**Question.** A model MgO crystal is under a hydrostatic pressure of 10 GPa. Its energy is quadratic in a strain $E^{(m)}$, with $m$ chosen to give an assumed $K'=$ 4 at zero pressure. How does its bulk modulus $K$ at this load respond if

- (a) $m$ is raised to 0, or to 1;
- (b) the first change in (a) is made under tension instead of pressure;
- (c) $C_{11}$ is raised by 30 GPa?
- (d) How does the stiffness respond to compression along [100] when $m=1$, and when $m=0$?

Each change starts from the original crystal, and changing $m$ leaves $C_{11}$ and $C_{12}$ at zero load as they were.

**Student:** Why isn't $K'$ zero from the start? A quadratic energy should be a linear spring.

**Lecturer:** Quadratic in which strain? For a length ratio $\lambda$, define

$$E^{(m)}=\frac{\lambda^{2m}-1}{2m},\qquad E^{(0)}=\ln\lambda .$$

Here $m=1$ is Lagrangian, $m=0$ logarithmic and $m=-1$ Eulerian strain. They agree to first order in $\lambda-1$ and differ at second order, and $K'$ depends on that second order.

**Student:** Show me.

**Lecturer:** Under hydrostatic load the three principal strains of the cubic crystal are equal. The energy per unit reference volume is then

$$W=\tfrac92K_0\left(E^{(m)}\right)^2,\qquad K_0=\frac{C_{11}+2C_{12}}{3}.$$

Let $J=V/V_0=\lambda^3$ and $x=\ln(V_0/V)$, so $\lambda=e^{-x/3}$. Pressure is positive in compression, and $dE^{(m)}/dJ=\lambda^{2m-3}/3$. Hence

$$P=-\frac{dW}{dJ}=\frac{3K_0}{2m}\left[e^{(1-2m/3)x}-e^{(1-4m/3)x}\right].$$

Since $dx=-dV/V$, the bulk modulus is $K=-V\,dP/dV=dP/dx$. Expanding in $x$,

$$P=K_0\left[x+(1-m)x^2+\dots\right],\qquad K=K_0\left[1+2(1-m)x+\dots\right].$$

To first order $x=P/K_0$, so at zero pressure

$$K'=\frac{dK}{dP}=2(1-m).$$

That is 0 for Lagrangian, 2 for logarithmic and 4 for Eulerian strain. Our crystal therefore starts at $m=-1$.

**Student:** Then give me its stiffness.

**Lecturer:** The compiled values listed by Råsander (2015), temperature not stated, are $C_{11}=$ 306 GPa and $C_{12}=$ 95 GPa. We take them as the second derivatives of $W$ at zero load, which gives $K_0=$ 165 GPa. Now predict change (a) before calculating.

### (a) Another strain measure

**Student:** To first order $K=K_0+K'P$. Raising $m$ from $-1$ to 0 lowers $K'$ by 2, so $K$ should fall by $2P$, or 20.0 GPa. Going to $m=1$ should cost $4P$, or 40.0 GPa. But you dropped the higher terms.

**Lecturer:** So put them back. The full pressure relations are

$$\begin{aligned}
m=-1:&\quad P=\tfrac32K_0\left(e^{7x/3}-e^{5x/3}\right),\\
m=0:&\quad P=K_0\,x\,e^{x},\\
m=1:&\quad P=3K_0\sinh(x/3).
\end{aligned}$$

Solve each for $x$ at the given $P$, taking the root that goes to zero with $P$, and insert it in $K=dP/dx$. The results are 204.3 GPa for $m=-1$, 185.1 GPa for $m=0$ and 165.4 GPa for $m=1$. The falls from the original crystal are 19.3 GPa and 38.9 GPa.

### (b) Tension instead of pressure

**Student:** So a larger $m$ makes the loaded crystal softer. Surely that holds under tension too?

**Lecturer:** Look at the sign of $K'P$.

**Student:** With $P$ negative, the term $K'P$ lowers $K$. A smaller $K'$ lowers it less, so going from $m=-1$ to $m=0$ should now *raise* $K$, by 20.0 GPa.

**Lecturer:** Yes. With $P=-$10 GPa in the same relations, $K$ is 123.9 GPa for $m=-1$ and 145.0 GPa for $m=0$. The rise is 21.1 GPa.

Changing $m$ at a fixed load, as in (a) and (b), is a vertical step between the curves of $K$ against $P$, drawn here from the full relations with $C_{11}=$ 306 GPa and $C_{12}=$ 95 GPa. The curves meet at $P=0$ and change order there, so a larger $m$ gives a smaller $K$ under pressure and a larger $K$ under tension.

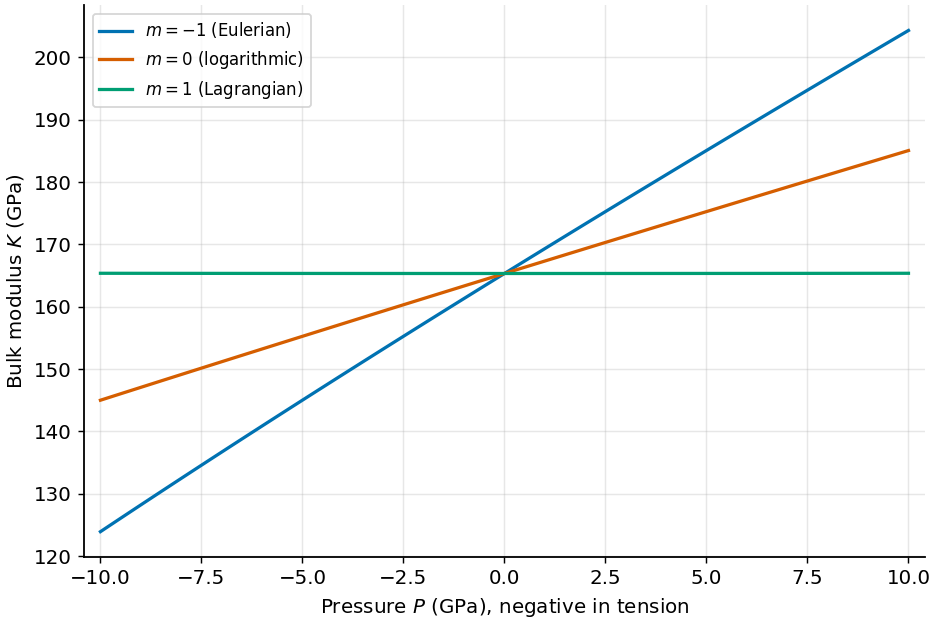

### (c) A stiffer crystal

**Student:** If $C_{11}$ goes up, shouldn't $K'$ go up as well?

**Lecturer:** Does $2(1-m)$ contain an elastic constant?

**Student:** No. Then $K'$ stays at 4, and to first order $K$ rises by the change in $K_0$. That is one third of the change in $C_{11}$, or 10.0 GPa.

**Lecturer:** With the new $K_0$ in the relation for $m=-1$, at the original pressure, the rise is 10.1 GPa.

### (d) Load along one axis

**Student:** For $m=1$ we have $K'=0$. At least that crystal cannot soften in compression.

**Lecturer:** Under hydrostatic pressure it doesn't: the relation for $m=1$ gives $K=\sqrt{K_0^2+P^2/9}$. Now compress it along [100] with free sides and equal lateral stretches. With axial strain $e_1$ and lateral strains $e_2$,

$$W=\tfrac12C_{11}(e_1^2+2e_2^2)+C_{12}(2e_1e_2+e_2^2).$$

Free sides require $\partial W/\partial e_2=0$, so $e_2=-C_{12}e_1/(C_{11}+C_{12})$ and

$$W=\tfrac12Ye_1^2,\qquad Y=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}.$$

Here $Y=$ 261 GPa. Let $s$ be the axial stretch and $T=dW/ds$ the nominal stress, meaning force per original area, positive in tension. For $m=1$, $e_1=(s^2-1)/2$ and

$$T=\frac{Y}{2}s(s^2-1),\qquad \frac{dT}{ds}=\frac{Y}{2}(3s^2-1).$$

For $m=0$, $e_1=\ln s$ and

$$T=Y\frac{\ln s}{s},\qquad \frac{dT}{ds}=Y\frac{1-\ln s}{s^2}.$$

**Student:** Both stiffnesses start at $Y$ when $s=1$. Their slopes there are $d^2T/ds^2=3Y$ for $m=1$ and $-3Y$ for $m=0$. Compression lowers $s$, so the first crystal softens and the second stiffens. At $s=$ 0.97 each change should be $3Y(1-s)$, or 23.5 GPa.

**Lecturer:** The full expressions give a fall of 23.1 GPa for $m=1$ and a rise of 24.8 GPa for $m=0$. Where does the softening lead?

**Student:** For $m=1$ the stiffness vanishes at $s=1/\sqrt3$. The nominal stress there is $-Y/(3\sqrt3)$, or $-$50.2 GPa. Shortening the crystal further takes less force. For $m=0$ the stiffness is positive at every $s<1$, so compression reaches no such extremum. But how does this fit with a hydrostatic $K$ that never falls?

**Lecturer:** $K$ is built on force per *current* area, $T$ on force per *original* area. Convert the hydrostatic pressure for $m=1$ to original area:

$$P\lambda^2=\tfrac32K_0(\lambda-\lambda^3).$$

**Student:** Its maximum is at $\lambda=1/\sqrt3$ as well. So the pressure keeps rising while the force on each face passes a maximum, because the face shrinks.

**Lecturer:** And your first-order estimates?

**Student:** In all four parts they had the right sign and came within a tenth of the full calculation.